# Coupler switch: what changes the travel?

A model switch has two parallel, suspended indium phosphide guides at a vacuum wavelength $\lambda$ of 1550 nm. Light enters guide 1. With the gap closed to its working minimum, all power leaves through guide 2. Opening the gap by $\Delta g$ leaves the crosstalk $X$, the fraction of the input power that still leaves through guide 2. The reference design permits $X$ = 0.01 and has an assumed effective index $n$ = 2.5 for each isolated guide.

**Question.** How does the required travel $\Delta g$ respond when one change is made alone?

1. The permitted crosstalk is lowered to 0.001.
2. The effective index is lowered to an assumed 2.0.
3. The closed gap is made 50 nm wider.

In each case the coupler length $L$ is set to the shortest one that gives full transfer at the closed gap.

## Result used

The guides are identical, lossless, single-mode and weakly coupled. The gap is vacuum and uniform along $L$; the electric field is vertical and uniform in height. In the gap, the field of one guide then obeys

$$E''=(n^2-1)k_0^2E,\qquad k_0=\frac{2\pi}{\lambda},$$

so it decays as $e^{-\gamma x}$ with $\gamma=k_0\sqrt{n^2-1}$. The coupling coefficient $\kappa$ is proportional to the overlap of the two guide fields inside one guide. Opening the gap by $\Delta g$ therefore multiplies $\kappa$ by $e^{-\gamma\Delta g}$.

The amplitudes obey $a'=-i\kappa b$ and $b'=-i\kappa a$. With $a(0)=1$ and $b(0)=0$, they give $|b(L)|^2=\sin^2\kappa L$. Shortest full transfer means $\kappa L=\pi/2$ at the closed gap, hence

$$X=\sin^2\!\left(\frac{\pi}{2}e^{-\gamma\Delta g}\right).$$

For $\Delta g\ge 0$ the phase lies between 0 and $\pi/2$, so the inverse is unique:

$$\Delta g=\frac{1}{\gamma}\ln\frac{\pi/2}{\arcsin\sqrt{X}}.$$

## Prediction by reasoning

**Change 1: longer travel.** For small $X$, $\arcsin\sqrt X\approx\sqrt X$. Going from $X_0$ to $X_1$ thus adds about $\ln(X_0/X_1)/(2\gamma)$. Since $\arcsin(u)/u$ rises with $u$, the full formula adds slightly more.

**Change 2: longer travel.** A lower index makes the field decay more slowly. The logarithm is unchanged, so the travel grows by the factor $\sqrt{(n_0^2-1)/(n_1^2-1)}$, where $n_0$ is the old index and $n_1$ the new one.

**Change 3: no effect on travel.** The formula contains the ratio of open to closed coupling, which depends on the added gap alone. The weaker closed coupling is made up by a length larger by the factor $e^{\gamma d}$, where $d$ is the widening of the closed gap.

## Calculation

The reference decay length $1/\gamma$ is 108 nm.

| Case | Travel (nm) | Shift (nm) |
|---|---:|---:|
| Reference | 296.3 | 0 |
| 1. Lower crosstalk | 420.5 | +124.1 |
| 2. Lower index | 392.0 | +95.7 |
| 3. Wider closed gap | 296.3 | 0 |

For change 1, the small-$X$ estimate of the shift is 124.0 nm. For change 2, the travel grows by a factor of 1.32. For change 3, the coupler must be 1.59 times as long, and the open gap is wider by the same 50 nm as the closed one.

The crosstalk falls more slowly with travel at the lower index, so the curve for $n$ = 2.0 reaches each permitted level at a larger $\Delta g$. Both curves show $X$ against $\Delta g$ at $\lambda$ = 1550 nm, with $L$ set for shortest full transfer at the closed gap; the horizontal lines mark the two permitted crosstalks. Change 1 follows the curve for $n$ = 2.5 down from the upper line to the lower one, while change 2 follows the upper line across to the other curve.

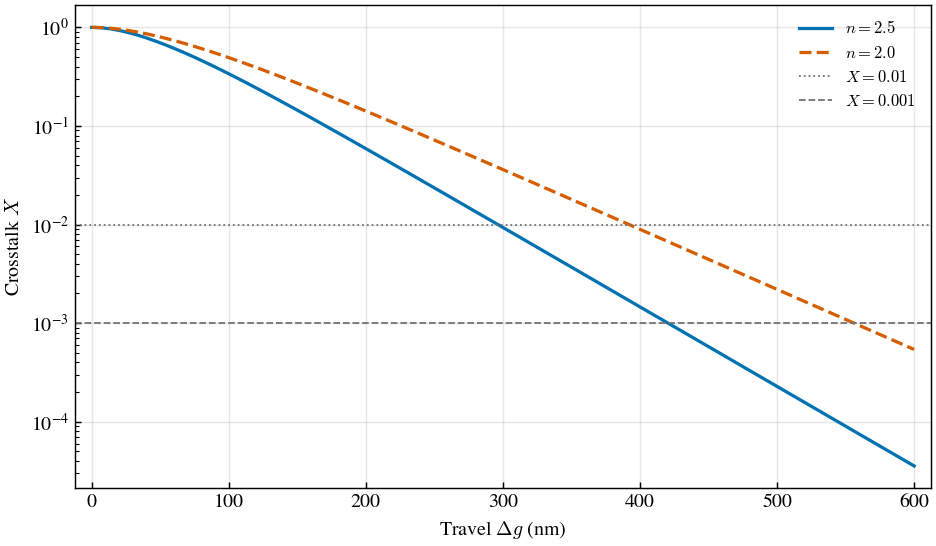

